# Piezoelectric shifts: a strained well and a dislocation in GaN

In a c-plane GaN-based quantum well, strain polarizes the layer and the polarization ends at two faces. An area strain of 0.32%, with free relaxation along c, gives about 0.22 MV/cm, or 66 meV across 3 nm.

The same area strain occurs 10 nm from an edge dislocation, and the piezoelectric constants carry over. The faces do not: along a straight c-axis line the polarization never ends, so linear theory gives no bound charge. Tilting the line restores some, with alternating sign around it. This charge density falls as $1/r^2$, so its potential keeps the same amplitude at every distance $r$.

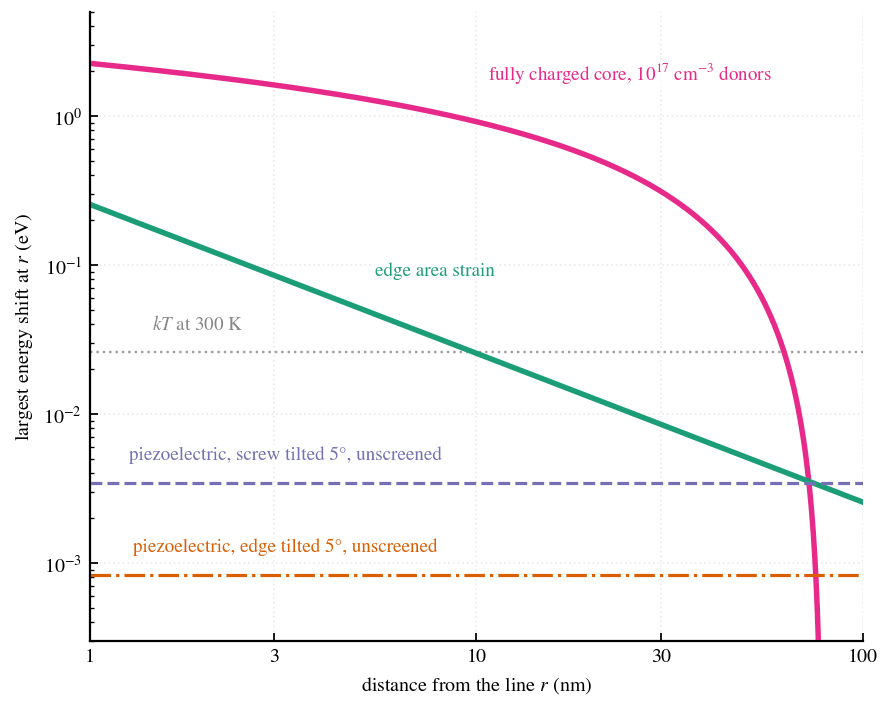

These estimates from linear elasticity and electrostatics put the tilted edge (orange) about eighty times below the well, though its height is sensitive to the piezoelectric constants. The tilted screw (blue) is higher, yet compare it with the dotted $kT$ line.

The deformation potential also carries over from the well. Follow the teal line to its crossing with $kT$: inside that radius, edge strain by itself can shift bands by more than $kT$.

Core charge has no counterpart in the well. With one electron per lattice period $c$, an illustrative full occupation, magenta dominates until donors compensate it. Its final plunge assumes complete depletion; thermal carriers would blur it.